**Examiner:** One electron is bound to a nucleus of charge +1, and the atom as a whole is at rest. The sheet shows the mean energy $W$ of an exponential electron cloud whose length is $b$ Bohr radii. Only the nuclear mass $M$ differs between the curves. I want that mass for P and for Q. How does it enter?

**Student:** Through the recoil. The nucleus carries the opposite momentum to the electron, so its kinetic energy is $\lambda = m/M$ times the electron's, with $m$ the electron mass. Without relativity or spin, and with point particles,

$$\frac{W}{E_h} = \frac{1+\lambda}{2b^2} - \frac{1}{b}.$$

The first term is the cost of confinement, the second the attraction. A fixed nucleus has $\lambda = 0$.

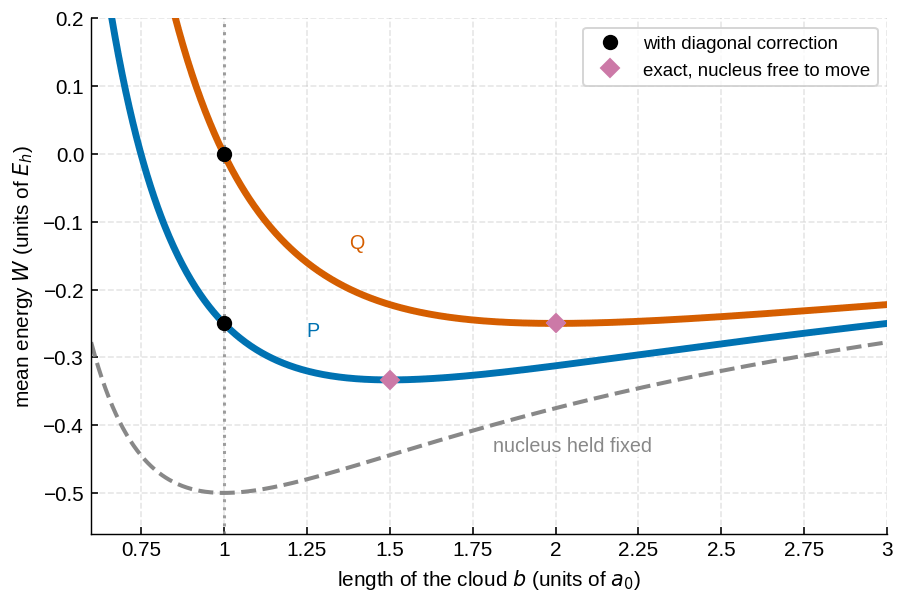

**Examiner:** Start with P.

**Student:** The recoil adds $\lambda/(2b^2)$, which is $\lambda/2$ at $b=1$. The grey curve bottoms out at −0.50 and P at about −0.33. That is a rise of 0.17, so $\lambda$ is about one third. The nucleus weighs three electron masses.

**Examiner:** Where should a curve with $\lambda = 1/3$ have its lowest point?

**Student:** Setting the slope to zero gives $b = 1+\lambda$, so at 1.33. But the pink diamond on P is clearly further right. I see: I subtracted two energies taken at different lengths. The gap has to be measured along a vertical. On the dotted line, from the grey curve up to P's black dot, it is 0.25. So $\lambda = 0.5$ and the nucleus weighs two electron masses. Now $1+\lambda$ lands on the diamond.

**Examiner:** Your "three" did measure something, though. What?

**Student:** The lowest energy is $-1/[2(1+\lambda)]$, so the rise from one minimum to the other is

$$\frac{1}{2}\,\frac{\lambda}{1+\lambda} = \frac{1}{2}\,\frac{m}{M+m}.$$

I had weighed the whole atom: nucleus plus electron, two plus one.

**Examiner:** Suppose I hadn't told you that the mass was the hidden quantity. A weaker nuclear charge would also lift the curve and push its minimum outwards.

**Student:** It would weaken the attraction, so the gap to the grey curve would fall as $1/b$ and halve between $b=1$ and $b=2$. For P it drops from 0.25 to about 0.06, roughly a quarter. That is the $1/b^2$ of a kinetic energy.

**Examiner:** Then Q.

**Student:** On the dotted line, Q stands twice as far above grey as P does. That doubles $\lambda$ to 1: equal masses. It is positronium, with a positron as the nucleus, and Q's diamond sits where $1+\lambda$ requires. P is an invented atom; I know of no nucleus that light.

**Examiner:** Q's black dot lies at the energy of two separate particles at rest. Does positronium hold together?

**Student:** Yes. The black dots carry the diagonal Born–Oppenheimer correction: the recoil energy is included, but averaged over the cloud that belongs to a fixed nucleus. Q is still falling steeply there. Let the cloud expand and the energy runs down to the diamond, which is the exact ground state of this model. For Q, all the binding comes from that expansion.

**Examiner:** And for P?

**Student:** There the dot is already well below zero, and the expansion gains only about 0.08. So halving $\lambda$ has cut the error of the correction to about a third.

**Examiner:** Could you weigh a proton with this sheet?

**Student:** No. For hydrogen $\lambda$ is about 1/1836, so the minimum would move by only 0.0005 on the horizontal axis. The curve would be hidden under the grey one, and its dot and diamond would coincide. What makes the mass unreadable here is also what makes the diagonal correction so good for hydrogen: the cloud hardly needs to change its size.